## Problem: depolarisation in a layer of NH₃ on Ni(111)

Ammonia molecules on Ni(111) are modelled as identical point dipoles in one plane, normal to the surface, with the positive end pointing outward. The dipoles form a square lattice of density $n$. This square order is an assumption of the model and is not derived from the symmetry of the (111) face. An isolated adsorbed molecule has the assumed moment $\mu_0$ = 6 × 10⁻³⁰ C m and the assumed polarisability volume $a$ = 4 Å³ along the normal. Each molecule responds linearly to the field of the other dipoles, which is taken as their field in vacuum. Image fields from the metal are left out of this polarising field.

(a) Derive the moment $\mu(n)$ of a molecule in the layer.

(b) Find the moment and the work-function change $\Delta\phi$ at $n_1$ = 10¹⁴ cm⁻² and $n_2$ = 4 × 10¹⁴ cm⁻². Compare $\Delta\phi$ with its value for unchanged moments $\mu_0$.

(c) Find the density at which $|\Delta\phi|$ is largest in this model.

SI units are used, $e>0$ is the elementary charge, and the SI polarisability is $\alpha=4\pi\varepsilon_0 a$.

## Solution

### (a) The moment in the layer

A dipole $\mu$ along $z$ has the potential

$$V=\frac{\mu z}{4\pi\varepsilon_0\,(r^2+z^2)^{3/2}},$$

where $r$ is the distance in the plane. At $z=0$ its normal field is

$$E_z=-\frac{\partial V}{\partial z}\bigg|_{z=0}=-\frac{\mu}{4\pi\varepsilon_0 r^3}.$$

The field opposes the dipole that it acts on. All sites of the infinite lattice are equivalent, so the moments are taken as equal. With the lattice constant $b=n^{-1/2}$, the field of all the other dipoles at one site is

$$E=-\frac{\mu\,S\,n^{3/2}}{4\pi\varepsilon_0},\qquad S=\sum_{(i,j)\neq(0,0)}\frac{1}{(i^2+j^2)^{3/2}}.$$

To evaluate $S$, sum the terms with $|i|,|j|\le N$ directly and replace the rest by an integral over the plane outside a square of half-side $L=N+\tfrac12$. In polar coordinates, eight equal sectors give

$$8\int_0^{\pi/4}d\theta\int_{L/\cos\theta}^{\infty}\frac{dr}{r^2}
=\frac{8}{L}\int_0^{\pi/4}\cos\theta\,d\theta=\frac{4\sqrt2}{L}.$$

For $N$ = 20 the direct sum and this remainder together give $S$ = 9.034. The closed form $S=4\,\zeta(\tfrac32)\,\beta(\tfrac32)$, with $\beta(s)=\sum_{k\ge0}(-1)^k(2k+1)^{-s}$, gives 9.034.

Linear response now requires

$$\mu=\mu_0+4\pi\varepsilon_0 a E=\mu_0-S a n^{3/2}\mu,$$

and therefore

$$\boxed{\mu(n)=\frac{\mu_0}{1+S\,a\,n^{3/2}}}.$$

The product $a n^{3/2}$ is a volume times an inverse volume, so the denominator is dimensionless.

### (b) The work-function change

Averaged over the plane, the layer is a dipole sheet of moment $\mu n$ per area. At height $z>0$ above the sheet its potential is

$$V(z)=\int_0^\infty\frac{\mu n z}{4\pi\varepsilon_0(r^2+z^2)^{3/2}}\,2\pi r\,dr=\frac{\mu n}{2\varepsilon_0}.$$

Below the sheet the potential has the opposite sign, so it rises by $\mu n/\varepsilon_0$ on the way out. An electron outside thus has its energy lowered by $e\mu n/\varepsilon_0$, and

$$\Delta\phi=-\frac{e\mu n}{\varepsilon_0}=-\frac{e\mu_0}{\varepsilon_0}\,\frac{n}{1+S a n^{3/2}}.$$

At the higher density, $n_2$ = 0.0400 Å⁻², and the depolarisation term is

$S a n_2^{3/2}$ = 9.034 × 4 Å³ × (0.0400 Å⁻²)$^{3/2}$ = 0.289.

The moment is then

$\mu(n_2)$ = (6 × 10⁻³⁰ C m)/(1 + 0.289) = 4.65 × 10⁻³⁰ C m.

The potential step is

$\mu n_2/\varepsilon_0$ = (4.65 × 10⁻³⁰ C m)(4.00 × 10¹⁸ m⁻²)/(8.85 × 10⁻¹² C V⁻¹ m⁻¹) = 2.10 V,

which gives $\Delta\phi$ = −2.10 eV. The same steps at $n_1$ complete the table.

| Quantity | at $n_1$ | at $n_2$ |
|---|---|---|
| Lattice constant $b$ (Å) | 10 | 5 |
| $S a n^{3/2}$ | 0.0361 | 0.289 |
| $\mu$ (C m) | 5.79 × 10⁻³⁰ | 4.65 × 10⁻³⁰ |
| $\Delta\phi$ with moments $\mu_0$ (eV) | −0.678 | −2.71 |
| $\Delta\phi$ with depolarisation (eV) | −0.654 | −2.10 |

The density rises by a factor of 4, while $|\Delta\phi|$ rises by a factor of 3.22. Growth is slower than linear because $|\Delta\phi|/n$ is proportional to $\mu(n)$, which decreases with $n$.

### (c) The largest change

Set $c=Sa$. Then

$$\frac{d}{dn}\,\frac{n}{1+c n^{3/2}}=\frac{1-\tfrac12 c n^{3/2}}{(1+c n^{3/2})^2}.$$

The derivative changes from positive to negative at $c n^{3/2}=2$, so the maximum of $|\Delta\phi|$ lies at

$$n_m=\left(\frac{2}{S a}\right)^{2/3},\qquad \mu(n_m)=\frac{\mu_0}{3}.$$

With $Sa$ = 36.1 Å³, this gives $n_m$ = 1.45 × 10¹⁵ cm⁻² and $\Delta\phi(n_m)$ = −3.28 eV. Both densities of part (b) lie below $n_m$, on the rising branch of $|\Delta\phi|$. These numbers belong to the model with the assumed $\mu_0$, $a$ and square order.

The density $n$ is varied in the plot of $\Delta\phi$ with depolarisation and for unchanged moments, with $\mu_0$ = 6 × 10⁻³⁰ C m and $a$ = 4 Å³ held fixed. The two curves nearly coincide at $n_1$ and are clearly apart at $n_2$. Around $n_m$ the curve with depolarisation is almost flat, while the one for unchanged moments keeps falling linearly.

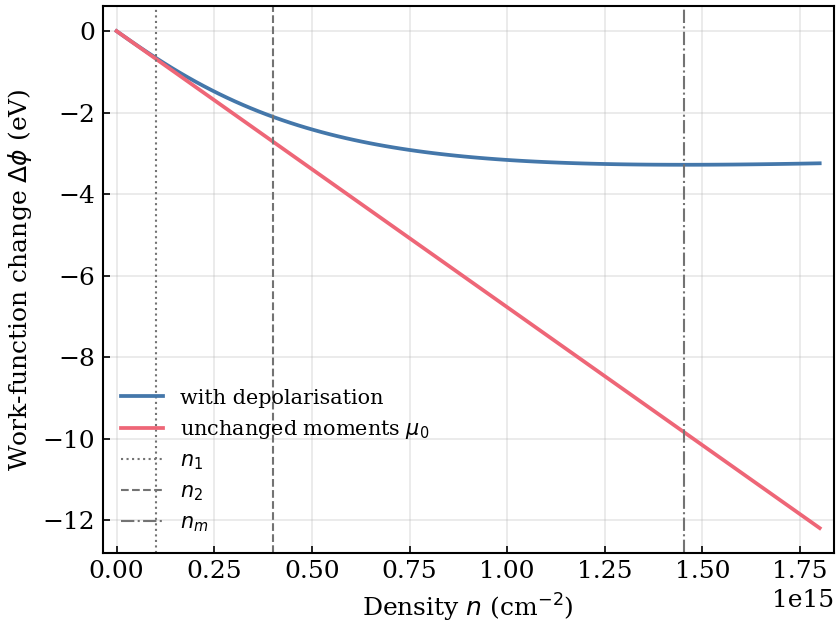

